# The Rabi formula for a driven two-level spin

## The result

Take a two-level system with lower state $|g\rangle$, upper state $|e\rangle$ and transition angular frequency $\omega_0$. It starts in $|g\rangle$, has no damping, and is driven at angular frequency $\omega$ with constant strength $\Omega>0$. In the rotating-wave approximation the upper-state population is

$$P_e(t)=\frac{\Omega^2}{W^2}\sin^2\frac{Wt}{2},\qquad W=\sqrt{\Omega^2+\Delta^2},\qquad \Delta=\omega_0-\omega .$$

Here $\Omega$ is the Rabi frequency, $W$ the generalised Rabi frequency and $\Delta$ the detuning. All three are angular frequencies. With this sign of $\Delta$, the Bloch vector precesses about $(\Omega,0,\Delta)$.

Two derivations follow. At each **Predict** prompt, cover the lines below it and write down your answer before you read on.

## The model: a spin with two active states

Consider a model spin-1 defect of the NV kind in diamond, at zero static magnetic field. Its assumed zero-field splitting frequency is $D=$ 2.87 GHz, and its assumed $g$ factor is $g_s=$ 2. A microwave field $B_1\cos\omega t$ points along $x$, perpendicular to the defect axis $z$. With dimensionless spin matrices, the model Hamiltonian is

$$H=\hbar\omega_0S_z^2+g_s\mu_B B_1\cos(\omega t)\,S_x,\qquad \omega_0=2\pi D .$$

Label the eigenstates of $S_z$ by $|{+1}\rangle,|0\rangle,|{-1}\rangle$.

**Predict.** There are three spin states. Which two does the drive connect if the spin starts in $|0\rangle$?

The matrix $S_x$ turns $|0\rangle$ into an equal superposition:

$$S_x|0\rangle=\frac{|{+1}\rangle+|{-1}\rangle}{\sqrt2}\equiv|e\rangle,\qquad S_x|e\rangle=|0\rangle\equiv|g\rangle .$$

Also $S_z^2|e\rangle=|e\rangle$ and $S_z^2|g\rangle=0$. The pair $|g\rangle,|e\rangle$ is therefore closed under $H$, and a spin that starts in $|g\rangle$ stays in this two-dimensional space. There the Hamiltonian reads

$$H=\hbar\omega_0|e\rangle\langle e|+\hbar\Omega\cos(\omega t)\big(|e\rangle\langle g|+|g\rangle\langle e|\big),\qquad \Omega=\frac{g_s\mu_BB_1}{\hbar}.$$

An atom with a real electric transition moment $d$, no diagonal moments and interaction $-dE_0\cos\omega t$ between its two states has the same Hamiltonian with $\Omega=dE_0/\hbar$, once the sign of $|e\rangle$ is reversed.

## The rotating-wave approximation

Write the state as

$$|\psi(t)\rangle=c_g(t)|g\rangle+c_e(t)e^{-i\omega t}|e\rangle .$$

The phase factor leaves the populations $|c_g|^2$ and $|c_e|^2$ unchanged. It refers the upper amplitude to the drive.

**Predict.** What replaces $\omega_0$ in the equation for $c_e$?

The Schrödinger equation gives

$$i\dot c_e=\Delta c_e+\frac{\Omega}{2}\left(1+e^{2i\omega t}\right)c_g,\qquad i\dot c_g=\frac{\Omega}{2}\left(1+e^{-2i\omega t}\right)c_e .$$

The detuning has replaced $\omega_0$, because differentiating $e^{-i\omega t}$ subtracts $\omega$. Each coupling now has a constant part and a part that oscillates at $2\omega$. Compare their time integrals:

$$\int_0^t\frac{\Omega}{2}\,ds=\frac{\Omega t}{2},\qquad \left|\int_0^t\frac{\Omega}{2}e^{2i\omega s}\,ds\right|=\frac{\Omega}{2\omega}|\sin\omega t|\le\frac{\Omega}{2\omega}.$$

The first grows with time, while the second stays bounded. The rotating-wave approximation drops the oscillating parts, which leaves

$$i\dot c_e=\Delta c_e+\frac{\Omega}{2}c_g,\qquad i\dot c_g=\frac{\Omega}{2}c_e. \tag{1}$$

Both derivations take the dynamics in (1) as their premise.

## Derivation 1: amplitudes

### Reduce two equations to one

**Predict.** You want $c_e$ alone. Which equation should you differentiate?

Differentiate the first equation of (1), with $\Omega$ and $\Delta$ constant, and insert $\dot c_g=-i\Omega c_e/2$ from the second:

$$i\ddot c_e=\Delta\dot c_e-\frac{i\Omega^2}{4}c_e .$$

Multiplication by $-i$ and rearrangement give

$$\ddot c_e+i\Delta\dot c_e+\frac{\Omega^2}{4}c_e=0. \tag{2}$$

### Find the two frequencies

Insert $c_e\propto e^{i\lambda t}$ into (2):

$$\lambda^2+\Delta\lambda-\frac{\Omega^2}{4}=0,\qquad \lambda_\pm=\frac{-\Delta\pm\sqrt{\Delta^2+\Omega^2}}{2}=\frac{-\Delta\pm W}{2}.$$

The generalised Rabi frequency is the difference $\lambda_+-\lambda_-=W$.

### Apply the initial state

**Predict.** A second-order equation needs two initial values. The start in $|g\rangle$ gives $c_e(0)=0$. What is $\dot c_e(0)$?

With $c_g(0)=1$, the first equation of (1) gives $\dot c_e(0)=-i\Omega/2$. The condition $c_e(0)=0$ selects the sine combination of the two exponentials:

$$c_e(t)=C e^{-i\Delta t/2}\sin\frac{Wt}{2}.$$

Its derivative at zero is $CW/2$, so $C=-i\Omega/W$. Hence

$$c_e(t)=-i\frac{\Omega}{W}e^{-i\Delta t/2}\sin\frac{Wt}{2}. \tag{3}$$

The squared modulus removes both phase factors:

$$P_e(t)=|c_e(t)|^2=\frac{\Omega^2}{W^2}\sin^2\frac{Wt}{2}.$$

### Check the normalisation

Solving the first equation of (1) for $c_g$ gives

$$c_g=\frac{2}{\Omega}\left(i\dot c_e-\Delta c_e\right)=e^{-i\Delta t/2}\left(\cos\frac{Wt}{2}+\frac{i\Delta}{W}\sin\frac{Wt}{2}\right).$$

Consequently

$$|c_g|^2+|c_e|^2=\cos^2\frac{Wt}{2}+\frac{\Delta^2+\Omega^2}{W^2}\sin^2\frac{Wt}{2}=1 .$$

This completes the first derivation.

## Derivation 2: rotation of the Bloch vector

### Write the Hamiltonian as a vector

This route solves for expectation values and uses none of the solutions found above. In the basis order $(e,g)$, equations (1) belong to the rotating-frame Hamiltonian

$$H_R=\hbar\begin{pmatrix}\Delta&\Omega/2\\ \Omega/2&0\end{pmatrix}=\frac{\hbar\Delta}{2}\mathbb 1+\frac{\hbar}{2}\left(\Omega\sigma_x+\Delta\sigma_z\right).$$

The Pauli matrices have their standard form in this basis, so $\sigma_z=|e\rangle\langle e|-|g\rangle\langle g|$. Let $\rho$ be the density operator in the rotating frame. The Bloch vector is

$$\mathbf s=(s_x,s_y,s_z),\qquad s_j=\mathrm{Tr}(\rho\sigma_j),\qquad P_e=\frac{1+s_z}{2}.$$

**Predict.** Does the term proportional to $\mathbb 1$ move the Bloch vector?

It commutes with every operator, so it drops out of

$$\dot s_j=\frac{i}{\hbar}\left\langle[H_R,\sigma_j]\right\rangle .$$

The commutators $[\sigma_x,\sigma_y]=2i\sigma_z$ and their cyclic permutations then give

$$\dot s_x=-\Delta s_y,\qquad \dot s_y=\Delta s_x-\Omega s_z,\qquad \dot s_z=\Omega s_y .$$

In vector form this is

$$\dot{\mathbf s}=\mathbf W\times\mathbf s,\qquad \mathbf W=(\Omega,0,\Delta). \tag{4}$$

### Read off the motion

**Predict.** Which two quantities does equation (4) conserve when $\mathbf W$ is constant?

Since $\mathbf W\times\mathbf s$ is perpendicular to both vectors, the length of $\mathbf s$ and its component along $\mathbf W$ are conserved. The motion is a right-handed precession about $\mathbf W$ with angular speed $|\mathbf W|=W$.

Let $\mathbf n=\mathbf W/W$. The start in $|g\rangle$ means $\mathbf s(0)=(0,0,-1)$. Split this vector into parts parallel and perpendicular to $\mathbf n$:

$$\mathbf s_\parallel=-\frac{\Delta}{W}\mathbf n=-\frac{1}{W^2}(\Omega\Delta,0,\Delta^2),$$

$$\mathbf s_\perp=\mathbf s(0)-\mathbf s_\parallel=\frac{1}{W^2}(\Omega\Delta,0,-\Omega^2).$$

The parallel part stays fixed and the perpendicular part turns through the angle $Wt$:

$$\mathbf s(t)=\mathbf s_\parallel+\mathbf s_\perp\cos Wt+(\mathbf n\times\mathbf s_\perp)\sin Wt,\qquad \mathbf n\times\mathbf s_\perp=\left(0,\frac{\Omega}{W},0\right).$$

The three components are

$$s_x=-\frac{\Omega\Delta}{W^2}(1-\cos Wt),\qquad s_y=\frac{\Omega}{W}\sin Wt,\qquad s_z=-\frac{\Delta^2+\Omega^2\cos Wt}{W^2}.$$

**Predict.** Which component do you need for the population?

The population depends on $s_z$:

$$P_e=\frac{1+s_z}{2}=\frac{W^2-\Delta^2-\Omega^2\cos Wt}{2W^2}=\frac{\Omega^2}{W^2}\,\frac{1-\cos Wt}{2}=\frac{\Omega^2}{W^2}\sin^2\frac{Wt}{2}.$$

This completes the second derivation. The half-angle in the sine comes from $1-\cos Wt=2\sin^2(Wt/2)$: the vector turns at $W$, and the population repeats with period $2\pi/W$.

## Resonant pulses of any shape

Now let the strength be a real, integrable envelope $\Omega(t)$ with fixed carrier phase, and set $\Delta=0$. Take equations (1) with this envelope as the premise. Define the accumulated angle and the total area

$$\theta(t)=\int_0^t\Omega(s)\,ds,\qquad A=\theta(T),$$

where $T$ is the end of the pulse.

**Predict.** In the Bloch picture, what changes during the pulse: the rotation axis, the rotation rate, or both?

The vector $\mathbf W=(\Omega(t),0,0)$ stays on the $x$ axis, and its signed length changes. The rotations add their angles, so

$$\mathbf s(t)=(0,\sin\theta,-\cos\theta),\qquad P_e(T)=\frac{1-\cos A}{2}=\sin^2\frac A2 .$$

The amplitude route agrees. For $\Delta=0$, the functions

$$c_g=\cos\frac{\theta}{2},\qquad c_e=-i\sin\frac{\theta}{2}$$

satisfy (1) and the initial condition, because $\dot\theta=\Omega(t)$. They give $|c_e(T)|^2=\sin^2(A/2)$.

With $\Delta\ne0$ and a varying envelope, $\mathbf W=(\Omega(t),0,\Delta)$ changes direction. The argument from a common axis then no longer applies.

## What each route assumes

**Both routes** assume a closed pair of states, a prescribed classical drive with fixed phase, no damping, and the rotating-wave equations (1). The Rabi formula also takes $\Omega$ and $\Delta$ as constant and the initial state as $|g\rangle$. The pulse-area formula replaces constant $\Omega$ by a real envelope and requires $\Delta=0$.

**Derivation 1** assumes a pure state with amplitudes $c_g$ and $c_e$. Constant $\Omega$ and $\Delta$ turn the coupled equations into equation (2), which has constant coefficients. Recovering $c_g$ by division also uses $\Omega\ne0$.

**Derivation 2** assumes a density operator that evolves under $H_R$, together with the Pauli commutators. Constant $\Omega$ and $\Delta$ fix the rotation axis and rate. Equation (4) does not require a pure state.

**Predict.** Suppose the initial Bloch vector is $(0,0,-p)$ with $0\le p\le1$. How does the population change?

Equation (4) is linear, so the whole Bloch vector is multiplied by $p$. Therefore

$$P_e(t)=\frac{1-p}{2}+p\,\frac{\Omega^2}{W^2}\sin^2\frac{Wt}{2}.$$

Setting $p=1$ restores the Rabi formula.

## Put numbers into the model

Let the microwave amplitude be $B_1=$ 0.0002 T, and let the drive lie 4 MHz below the transition frequency. Thus $\Delta/2\pi=$ 4 MHz, with a positive sign. These values and the assumed spin parameters give the following results for the model.

| Quantity | Formula | Value |
|---|---|---|
| Rabi frequency | $\Omega/2\pi$ | 5.60 MHz |
| Generalised Rabi frequency | $W/2\pi$ | 6.88 MHz |
| Largest upper population | $\Omega^2/W^2$ | 0.662 |
| Time of first maximum | $\pi/W$ | 72.7 ns |
| Population at 50 ns | $P_e(t)$ | 0.515 |
| Bound on the dropped integral | $\Omega/2\omega$ | 9.77 × 10⁻⁴ |

**Predict.** Keep $B_1$ and tune the drive to resonance. Does the first maximum come earlier or later?

It comes later, at $\pi/\Omega=$ 89.3 ns, because $\Omega<W$ for nonzero detuning. The maximum is now 1.

How does detuning change the height and timing of the population maxima? The curves show $P_e(t)$ at fixed $B_1=$ 0.0002 T, on resonance and for $\Delta/2\pi=$ 4 MHz and 8 MHz. The larger the detuning, the lower the maxima and the earlier the first one comes.

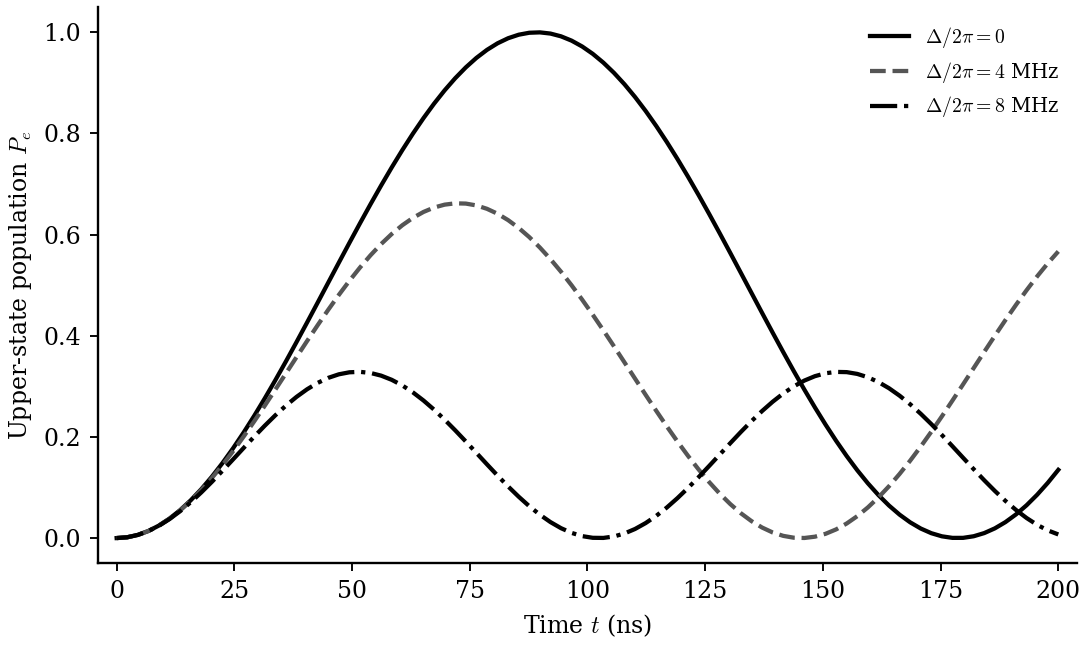

**Predict.** Replace the resonant rectangular pulse by $\Omega(t)=\Omega\sin^2(\pi t/T)$, with the same peak strength. How long must it last to transfer the full population for the first time?

Its area is $A=\Omega T/2$. Full transfer first requires $A=\pi$, hence $T=2\pi/\Omega=$ 179 ns. This is twice the rectangular pulse duration.

## Three closing checks

**1. At what detuning does the largest upper population equal one half?**
Set $\Omega^2/(\Omega^2+\Delta^2)=1/2$. The answer is $|\Delta|=\Omega$, where $W=\sqrt2\,\Omega$.

**2. Does detuning change the leading rise of the population at short times?**
Expanding the sine gives

$$\lim_{t\to0}\frac{P_e(t)}{t^2}=\frac{\Omega^2}{W^2}\frac{W^2}{4}=\frac{\Omega^2}{4}.$$

The leading rise does not depend on $\Delta$.

**3. What does a resonant pulse do if its envelope changes sign and its total area is zero?**
The second part of the rotation undoes the first. With $A=0$, the final population is $P_e=\sin^2 0=0$, and the spin is back in $|g\rangle$.